\section*{Pressure response of a pumped chamber to a flow step}

\subsection*{Statement}

A chamber of volume $V$ is pumped with constant effective pumping speed $S>0$. Its gas has the constant temperature $T$ and, at time $t=0$, the pressure $P_0$. From $t=0$ onward gas enters with constant throughput $Q\ge 0$. Then, for all $t\ge 0$,
\begin{equation}
P(t)=P_\infty+(P_0-P_\infty)\,e^{-t/\tau},
\qquad P_\infty=\frac{Q}{S},
\qquad \tau=\frac{V}{S}.
\label{eq:response}
\end{equation}
For $Q>0$, the time constant equals the mean residence time $\bar t$ of the gas in the final steady state:
\begin{equation}
\bar t=\frac{P_\infty V}{Q}=\frac{V}{S}=\tau .
\label{eq:residence}
\end{equation}
The pressure comes within a tolerance $\delta$ of its final value, where $0<\delta<|P_0-P_\infty|$, at the time
\begin{equation}
t_\delta=\tau\,\ln\frac{|P_0-P_\infty|}{\delta}.
\label{eq:settling}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The gas is ideal. Its pressure $P(t)$ and temperature $T$ are uniform in the chamber, and $T$ and $V$ do not change with time.
\item The effective pumping speed $S$ is the volume of gas removed per unit time at the chamber outlet, measured at the chamber pressure and temperature. It has the same value at every pressure passed during the response.
\item The throughput $Q$ is the entering flow in units of pressure times volume per time, referred to the chamber temperature $T$. If $\dot N_{\mathrm{in}}$ molecules enter per unit time, then $Q=\dot N_{\mathrm{in}}k_{\mathrm B}T$, where $k_{\mathrm B}$ is the Boltzmann constant.
\item The new flow reaches the chamber at $t=0$ without delay. Reactions and surfaces neither add gas molecules nor remove them, and molecules that have left do not return.
\end{enumerate}

\subsection*{Proof of the pressure response}

\paragraph{Molecule balance.} By the ideal gas law the chamber holds
\begin{equation}
N(t)=\frac{P(t)\,V}{k_{\mathrm B}T}
\label{eq:content}
\end{equation}
molecules. The number density is $P/(k_{\mathrm B}T)$, and the pump removes the volume $S$ per unit time at this density. The outflow is therefore
\begin{equation}
\dot N_{\mathrm{out}}=\frac{S\,P(t)}{k_{\mathrm B}T}.
\label{eq:outflow}
\end{equation}
Since no molecules are produced or consumed, $dN/dt=\dot N_{\mathrm{in}}-\dot N_{\mathrm{out}}$. Inserting (\ref{eq:content}), (\ref{eq:outflow}) and $\dot N_{\mathrm{in}}=Q/(k_{\mathrm B}T)$, with $V$ and $T$ constant, gives
\begin{equation}
\frac{V}{k_{\mathrm B}T}\frac{dP}{dt}
=\frac{Q}{k_{\mathrm B}T}-\frac{S\,P}{k_{\mathrm B}T}.
\end{equation}
Multiplication by $k_{\mathrm B}T$ leaves
\begin{equation}
V\frac{dP}{dt}=Q-S\,P .
\label{eq:balance}
\end{equation}

\paragraph{Integration.} Divide (\ref{eq:balance}) by $V$, write $\tau=V/S$, and multiply by $e^{t/\tau}$. By the product rule, the terms containing $P$ combine into one derivative:
\begin{equation}
\frac{d}{dt}\left(P\,e^{t/\tau}\right)
=e^{t/\tau}\left(\frac{dP}{dt}+\frac{P}{\tau}\right)
=\frac{Q}{V}\,e^{t/\tau}.
\end{equation}
Integration from $0$ to $t$, with $P(0)=P_0$, yields
\begin{equation}
P(t)\,e^{t/\tau}-P_0
=\frac{Q}{V}\int_0^t e^{u/\tau}\,du
=\frac{Q\tau}{V}\left(e^{t/\tau}-1\right)
=\frac{Q}{S}\left(e^{t/\tau}-1\right).
\end{equation}
Multiplying by $e^{-t/\tau}$ and collecting terms,
\begin{equation}
P(t)=P_0\,e^{-t/\tau}+\frac{Q}{S}\left(1-e^{-t/\tau}\right),
\label{eq:twoterms}
\end{equation}
which is (\ref{eq:response}). Every solution of (\ref{eq:balance}) with the given initial pressure passes through these steps, so the solution is unique. As $t\to\infty$ the exponential vanishes and $P\to Q/S=P_\infty$.

\paragraph{Settling time.} From (\ref{eq:response}), $|P(t)-P_\infty|=|P_0-P_\infty|\,e^{-t/\tau}$. This distance decreases steadily with time. Setting it equal to $\delta$ and taking the logarithm gives (\ref{eq:settling}).

\subsection*{Proof of the residence-time identity}

Let $Q>0$, and consider the steady state at $P_\infty$ with a flow pattern that does not change with time. Molecules enter at the constant rate $\dot N_{\mathrm{in}}$. Let $G(a)$ be the fraction of entering molecules that are still in the chamber a time $a$ after entry. The molecules with ages between $a$ and $a+da$ then number $\dot N_{\mathrm{in}}G(a)\,da$, and the total content is
\begin{equation}
N_\infty=\dot N_{\mathrm{in}}\int_0^\infty G(a)\,da .
\label{eq:ages}
\end{equation}
The content is finite and $G$ cannot increase with $a$, so $G(a)\to 0$: every molecule leaves eventually, apart from a fraction zero. Let $f(a)$ be the probability density of the age at departure, so that $G(u)=\int_u^\infty f(a)\,da$. Writing $a=\int_0^a du$ and exchanging the order of integration, which is permitted because the integrand is nonnegative, gives
\begin{equation}
\bar t=\int_0^\infty a\,f(a)\,da
=\int_0^\infty\!\left(\int_u^\infty f(a)\,da\right)du
=\int_0^\infty G(u)\,du .
\label{eq:mean}
\end{equation}
Equations (\ref{eq:ages}) and (\ref{eq:mean}) together give $\bar t=N_\infty/\dot N_{\mathrm{in}}$. With (\ref{eq:content}) at $P=P_\infty$,
\begin{equation}
\bar t=\frac{P_\infty V/(k_{\mathrm B}T)}{Q/(k_{\mathrm B}T)}
=\frac{P_\infty V}{Q}=\frac{V}{S},
\end{equation}
which proves (\ref{eq:residence}). The argument uses uniform pressure and temperature, but not uniform composition.

If the chamber was in a steady state with throughput $Q_0>0$ before the step, then $P_0=Q_0/S$, and the same argument gives the earlier mean residence time $P_0V/Q_0=V/S$. At fixed $S$, a flow step therefore changes the pressure and leaves the steady-state mean residence time unchanged.

\subsection*{Old and new gas in a well-mixed chamber}

Add the premise that the gas is well mixed, so that the outflow has the composition of the chamber. The gas present at $t=0$, with partial pressure $p_{\mathrm{old}}$, receives no supply, while the gas that enters later, with partial pressure $p_{\mathrm{new}}$, receives the whole throughput:
\begin{equation}
V\frac{dp_{\mathrm{old}}}{dt}=-S\,p_{\mathrm{old}},
\qquad
V\frac{dp_{\mathrm{new}}}{dt}=Q-S\,p_{\mathrm{new}} .
\end{equation}
Both equations have the form (\ref{eq:balance}). With $p_{\mathrm{old}}(0)=P_0$ and $p_{\mathrm{new}}(0)=0$, their solutions are
\begin{equation}
p_{\mathrm{old}}=P_0\,e^{-t/\tau},
\qquad
p_{\mathrm{new}}=\frac{Q}{S}\left(1-e^{-t/\tau}\right).
\end{equation}
These are the two terms of (\ref{eq:twoterms}). Under this premise, the pressure transient and the replacement of the old gas share the time constant $\tau$.

\subsection*{Numerical illustration: hydrogen in an epitaxy reactor}

A model epitaxy reactor of volume $V=30$ litres runs steadily at $P_0=80$ Torr with a hydrogen flow of $F_0=40$ slm. At $t=0$ the flow is stepped to $F_1=50$ slm, while $S$ stays constant. The uniform gas temperature is assumed to be $T=600$ K. One slm is one litre per minute referred to $T_{\mathrm s}=273.15$ K and $P_{\mathrm s}=1$ atm.

A standard flow $F$ carries $\dot N_{\mathrm{in}}=P_{\mathrm s}F/(k_{\mathrm B}T_{\mathrm s})$ molecules per unit time. Its throughput at chamber temperature is therefore
\begin{equation}
Q=\dot N_{\mathrm{in}}k_{\mathrm B}T=P_{\mathrm s}F\,\frac{T}{T_{\mathrm s}} .
\end{equation}
For the flows before and after the step this gives
\begin{equation}
Q_0=148\ \mathrm{Pa\,m^3/s},
\qquad
Q_1=185\ \mathrm{Pa\,m^3/s}.
\end{equation}
The initial steady state fixes the pumping speed, and with it the time constant:
\begin{equation}
S=\frac{Q_0}{P_0}=13.9\ \mathrm{litre/s},
\qquad
\tau=\frac{V}{S}=2.16\ \mathrm{s}.
\end{equation}
The final pressure is
\begin{equation}
P_\infty=\frac{Q_1}{S}=P_0\,\frac{F_1}{F_0}=100\ \mathrm{Torr}.
\end{equation}
After one time constant the pressure is
\begin{equation}
P(\tau)=P_\infty+(P_0-P_\infty)\,e^{-1}=92.6\ \mathrm{Torr},
\end{equation}
and it comes within $\delta=1$ Torr of the final value at
\begin{equation}
t_\delta=\tau\ln\frac{P_\infty-P_0}{\delta}=6.46\ \mathrm{s}.
\end{equation}

The residence time follows separately from amounts of gas. With the molar gas constant $R$, the final content is $P_\infty V/(RT)=0.0802$ mol, and the inflow is $P_{\mathrm s}F_1/(RT_{\mathrm s})=0.0372$ mol/s. Their ratio is
\begin{equation}
\bar t=2.16\ \mathrm{s},
\end{equation}
equal to $\tau$. The times and the pumping speed belong to the model with its assumed gas temperature; the final pressure does not depend on that temperature, because $T$ cancels in $Q_1/Q_0$.

While the total pressure rises only from 80 to 100 Torr, nearly all of the old gas is replaced by new gas. The figure shows $P$, $p_{\mathrm{old}}$ and $p_{\mathrm{new}}$ after the step from 40 to 50 slm, for a well-mixed chamber with $V=30$ litres, $T=600$ K and $S=13.9$ litre/s held fixed. All three curves approach their final values with the same time constant $\tau$, marked by the vertical line.

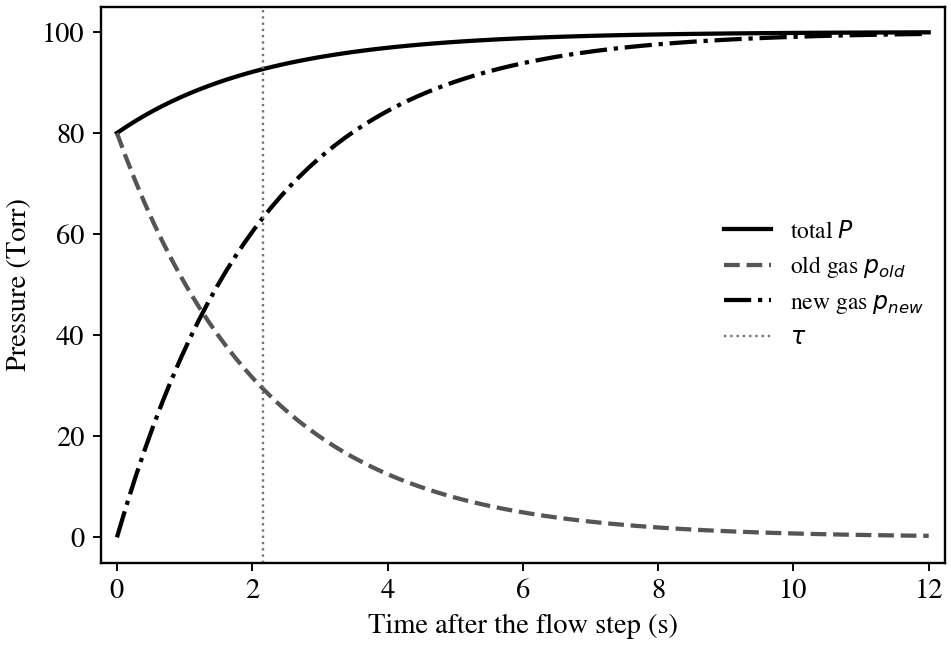

